# Miller overshoot before the pull-down turns on

## Problem

An inverter has a pull-down transistor between output and ground, and a pull-up of resistance $R$ between output and the supply $V_{DD}$. A capacitance $C_M$ joins the input to the output. The capacitance from the output to all nodes of fixed potential is $C_L$. The input rests at zero until $t=0$ and then rises as $v_{in}=st$ with $s>0$. The pull-down starts to conduct when the input reaches its threshold voltage $V_T>0$.

(a) Set up the equation for the output voltage before the pull-down conducts.
(b) Solve it.
(c) Find the excess of the output over $V_{DD}$ at the turn-on time.
(d) Find upper bounds for this excess and its dependence on the parameters.
(e) Confirm the result by a charge balance.
(f) Show that one of the bounds survives when the pull-up resistance varies and the input is not a straight ramp.
(g) Decide whether the output peaks at the turn-on time.
(h) Evaluate the result for a polysilicon thin-film inverter with a gate-drain overlap of 1 µm at a supply of 10 V.

## Premises and conventions

Voltages are measured from ground. Currents at the output node count as positive when they leave the node. The solution uses these premises:

1. $C_M$ and $C_L$ are positive constants.
2. The pull-up is a linear resistor for both signs of its voltage, so it carries the current $(v-V_{DD})/R$ out of the node when the output stands at $v$.
3. The pull-down carries no current while $v_{in}\le V_T$.
4. The input is an ideal voltage source, and its ramp lasts at least until $v_{in}=V_T$.
5. No other current reaches the output node, and the circuit is at rest before $t=0$.

Two abbreviations are used throughout:

$$C=C_M+C_L,\qquad \tau=RC .$$

## (a) Equation for the output

Three currents leave the output node while the pull-down is off.

- The far plates of $C_L$ have fixed potentials, so the voltage across each part of $C_L$ changes at the rate $dv/dt$. The current is $C_L\,dv/dt$.
- The voltage across $C_M$, counted from output to input, is $v-v_{in}$. The current is $C_M\,d(v-v_{in})/dt$.
- The pull-up carries $(v-V_{DD})/R$.

By Kirchhoff's current law their sum is zero:

$$C_L\frac{dv}{dt}+C_M\frac{d(v-v_{in})}{dt}+\frac{v-V_{DD}}{R}=0 .$$

Let $u=v-V_{DD}$ be the excess of the output over the supply. Since $V_{DD}$ is constant, $dv/dt=du/dt$. With $dv_{in}/dt=s$ the equation becomes

$$C\frac{du}{dt}+\frac{u}{R}=C_M s . \tag{1}$$

The right-hand side is the current that the rising input would drive through $C_M$ towards the output if the output were held at a fixed voltage.

**Initial value.** Before $t=0$ all voltages are constant, so both capacitor currents vanish. The node equation then leaves $u/R=0$, hence $u=0$. The input has no jump at $t=0$. Integrating the node equation over an interval that shrinks onto $t=0$ therefore gives no jump of $u$, because the integral of the finite current $u/R$ tends to zero. The initial value is

$$u(0)=0 .$$

## (b) Solution

Divide (1) by $C$ and multiply by $e^{t/\tau}$. By the product rule the left-hand side is a total derivative:

$$\frac{d}{dt}\left(u\,e^{t/\tau}\right)=\frac{C_M s}{C}\,e^{t/\tau}.$$

Integrate from $0$ to $t$ and use $u(0)=0$:

$$u(t)\,e^{t/\tau}=\frac{C_M s\,\tau}{C}\left(e^{t/\tau}-1\right).$$

Since $\tau/C=R$, division by $e^{t/\tau}$ gives

$$u(t)=R\,C_M s\left(1-e^{-t/\tau}\right),\qquad 0\le t\le t_n , \tag{2}$$

where $t_n$ is the time at which the pull-down turns on.

**Check.** The derivative of (2) is

$$\frac{du}{dt}=\frac{C_M s}{C}\,e^{-t/\tau}. \tag{3}$$

Thus $C\,du/dt=C_M s\,e^{-t/\tau}$ and $u/R=C_M s(1-e^{-t/\tau})$. Their sum is $C_M s$, as (1) demands.

The derivative (3) is positive. The output therefore rises throughout the interval, and its largest value in $0\le t\le t_n$ is reached at $t_n$.

## (c) Excess at turn-on

The input reaches the threshold when $s t_n=V_T$, so

$$t_n=\frac{V_T}{s}.$$

Insert this time into (2). The overshoot at turn-on, $\Delta V=u(t_n)$, is

$$\boxed{\;\Delta V=R\,C_M s\left[1-\exp\left(-\frac{V_T}{s\,R\,(C_M+C_L)}\right)\right]\;} \tag{4}$$

The output voltage at that instant is $V_{DD}+\Delta V$. The supply voltage does not enter $\Delta V$ when $s$ is prescribed. It enters through $s$ when the duration of a full input swing is prescribed instead.

## (d) Bounds and dependence on the parameters

**First bound.** The exponential in (4) is positive, so the bracket is smaller than 1 and

$$\Delta V<R\,C_M s . \tag{5}$$

This is the voltage at which the pull-up would carry away the whole current $C_M s$.

**Second bound.** Compare the turn-on time with the time constant by

$$x=\frac{t_n}{\tau}=\frac{V_T}{s\,R\,C}.$$

Then $R s=V_T/(Cx)$, and (4) takes the form

$$\Delta V=\frac{C_M}{C_M+C_L}\,V_T\,g(x),\qquad g(x)=\frac{1-e^{-x}}{x}. \tag{6}$$

The function $g$ can be written as an integral:

$$g(x)=\int_0^1 e^{-xy}\,dy .$$

For $x>0$ and $0<y<1$ the integrand lies between $e^{-x}$ and 1, so

$$e^{-x}<g(x)<1 .$$

Inserted into (6), this encloses the overshoot from both sides:

$$\frac{C_M V_T}{C_M+C_L}\,e^{-x}<\Delta V<\frac{C_M V_T}{C_M+C_L}. \tag{7}$$

**Fast ramp.** As $s\to\infty$ at fixed $R$, $C_M$, $C_L$ and $V_T$, $x\to0$. Both ends of (7) then tend to the same value:

$$\Delta V\to\frac{C_M V_T}{C_M+C_L}.$$

The upper bound in (7) is therefore the smallest one that holds for every slope. It is the voltage step of a capacitive divider whose input moves by $V_T$.

**Slow ramp.** As $s\to0$, $x\to\infty$ and the exponential in (4) tends to zero. The ratio $\Delta V/(R\,C_M s)$ tends to 1, so the overshoot approaches the first bound and vanishes in proportion to the slope.

**Dependence on each parameter.** The integrand $e^{-xy}$ decreases with $x$ for every $y>0$, so $g$ decreases with $x$. The following statements hold when the other parameters are fixed.

- A larger $s$ or a larger $R$ reduces $x$. By (6) the overshoot grows.
- A larger $V_T$ makes the exponential in (4) smaller. The overshoot grows.
- A larger $C_L$ brings the exponential in (4) closer to 1. The overshoot falls.
- A larger $C_M$ raises the ratio $C_M/(C_M+C_L)$ and reduces $x$. Both factors in (6) grow, and so does the overshoot.

## (e) Charge balance

Integrate (1) from $0$ to $t_n$. Since $u(0)=0$ and $s t_n=V_T$,

$$C\,\Delta V+Q_R=C_M V_T,\qquad Q_R=\int_0^{t_n}\frac{u}{R}\,dt . \tag{8}$$

Here $C_M V_T$ is the charge that the input would drive through $C_M$ if the output were held at a fixed voltage. One part of it, $C\,\Delta V$, is accounted for by the rise of the output. The other part, $Q_R$, flows through the pull-up into the supply.

Now evaluate $Q_R$ independently from the solution (2):

$$Q_R=C_M s\int_0^{t_n}\left(1-e^{-t/\tau}\right)dt
=C_M s\left[t_n-\tau\left(1-e^{-t_n/\tau}\right)\right].$$

The first term is $C_M V_T$. With $\tau=RC$, the second term is $-C\,R\,C_M s(1-e^{-t_n/\tau})=-C\,\Delta V$. Therefore

$$Q_R=C_M V_T-C\,\Delta V ,$$

which agrees with (8). Division by $C_M V_T$ and use of (6) give the fraction of this charge that returns to the supply:

$$\frac{Q_R}{C_M V_T}=1-g(x). \tag{9}$$

The second bound thus has a direct meaning. The overshoot stays below $C_M V_T/C$ because $Q_R$ is positive, and it approaches that value when the ramp leaves no time for charge to pass through the pull-up.

## (f) Varying pull-up and general input

Replace premise 2 by a pull-up of positive, continuous resistance $R(t)$. Let the input rise from 0 to $V_T$ between $t=0$ and $t=t_n$ with a continuous, non-negative derivative. All other premises stay in force. Kirchhoff's law now gives

$$C\frac{du}{dt}+\frac{u}{R(t)}=C_M\frac{dv_{in}}{dt},\qquad u(0)=0 .$$

Define

$$\theta(t)=\int_0^t\frac{dt'}{R(t')\,C}.$$

Multiplication of the equation by $e^{\theta(t)}/C$ again produces a total derivative, because $d\theta/dt=1/(R(t)C)$. Integration from $0$ to $t_n$ gives

$$u(t_n)=\frac{C_M}{C}\int_0^{t_n}\frac{dv_{in}}{dt'}\,e^{-[\theta(t_n)-\theta(t')]}\,dt' .$$

Since $R(t)>0$, $\theta$ increases with time, so the exponential is at most 1. The derivative of the input is non-negative. The integral therefore lies between zero and $\int_0^{t_n}(dv_{in}/dt')\,dt'=V_T$, and

$$0\le u(t_n)\le\frac{C_M V_T}{C_M+C_L}.$$

The divider bound thus requires neither a constant pull-up resistance nor a straight ramp. The closed form (4) was derived with both.

## (g) Position of the peak

Suppose that the ramp continues beyond $t_n$ and that the pull-down current $i_n$ grows continuously from zero at $t_n$. Equation (1) then acquires one more term:

$$C\frac{du}{dt}+\frac{u}{R}+i_n=C_M s .$$

At $t=t_n$ both $u$ and $i_n$ are continuous, so $du/dt$ is continuous as well. By (3) its value there is

$$\left.\frac{du}{dt}\right|_{t_n}=\frac{C_M s}{C}\,e^{-t_n/\tau}>0 .$$

The output is still rising when the pull-down turns on. The peak of the complete transient therefore comes after $t_n$ and exceeds $\Delta V$. Equation (4) gives the overshoot at turn-on, and the bounds (5) and (7) refer to that instant.

## (h) Polysilicon thin-film inverter

The illustration is a model inverter with an n-channel polysilicon thin-film transistor as pull-down and a resistor as pull-up. The gate of the pull-down overlaps its drain by $\ell=$ 1 µm, and the supply is $V_{DD}=$ 10 V. The input rises linearly from zero to $V_{DD}$ in a prescribed time $t_r=$ 20 ns.

The remaining parameters are assumed:

- channel width $W=$ 10 µm
- gate-insulator thickness $d=$ 100 nm
- relative permittivity of the gate insulator $\varepsilon_r=$ 3.9
- threshold voltage $V_T=$ 2 V
- pull-up resistance $R=$ 500 kΩ
- load capacitance $C_L=$ 20 fF

**Coupling capacitance.** The model takes the overlap as a parallel-plate capacitor without fringe field and as the sole coupling between input and output while the transistor is off:

$$C_M=\frac{\varepsilon_0\varepsilon_r W\ell}{d}.$$

This gives $C_M=$ 3.45 fF.

**Times.** The slope is $s=V_{DD}/t_r=$ 0.500 V/ns. The pull-down turns on at $t_n=V_T/s=$ 4 ns. The time constant is $\tau=R(C_M+C_L)=$ 11.7 ns, so $x=t_n/\tau=$ 0.341. The threshold is reached in less than one time constant.

**Bounds.** The first bound is $R\,C_M s=$ 0.863 V. The second is $C_M V_T/(C_M+C_L)=$ 0.294 V, which is the tighter of the two here.

**Overshoot.** Equation (4) gives

$\Delta V=$ 0.250 V.

The output therefore stands at 10.25 V when the pull-down turns on. The overshoot is 84.7 % of the divider bound. By (9), the other 15.3 % of the charge $C_M V_T$ has returned to the supply through the pull-up. These values belong to the model inverter with the assumed parameters.

Part (d), the comparison of the overshoot with its two upper bounds, is plotted here against the slope $s$, with $R=$ 500 kΩ, $C_M=$ 3.45 fF, $C_L=$ 20 fF and $V_T=$ 2 V held fixed. The overshoot follows the first bound for slow ramps and approaches the second for fast ones. The bounds cross at $x=1$, and the model inverter, at $s=$ 0.500 V/ns, lies on the fast side of this crossing.

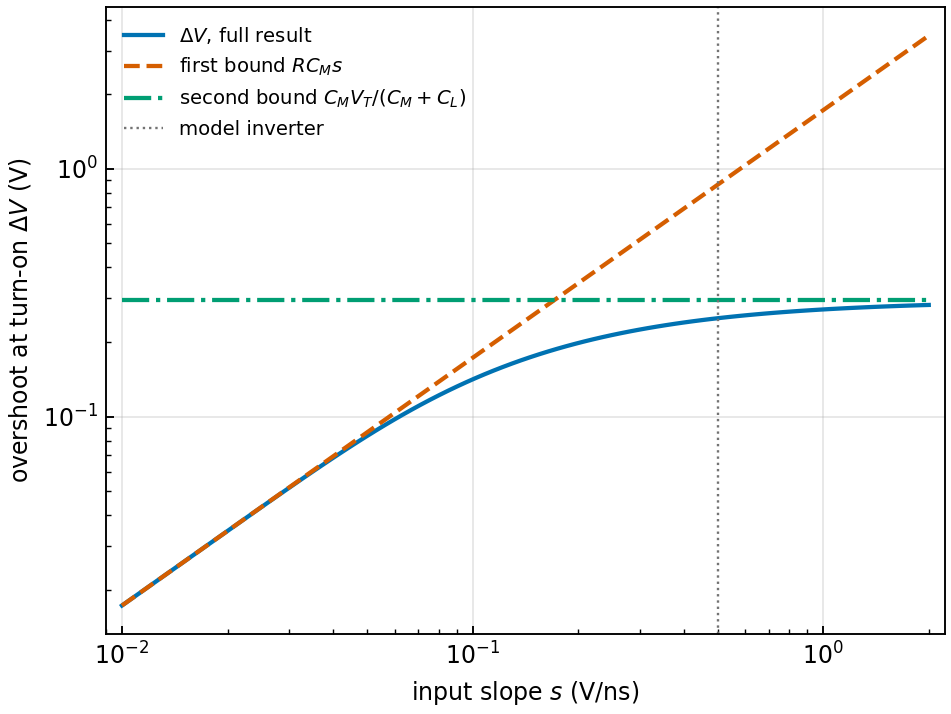

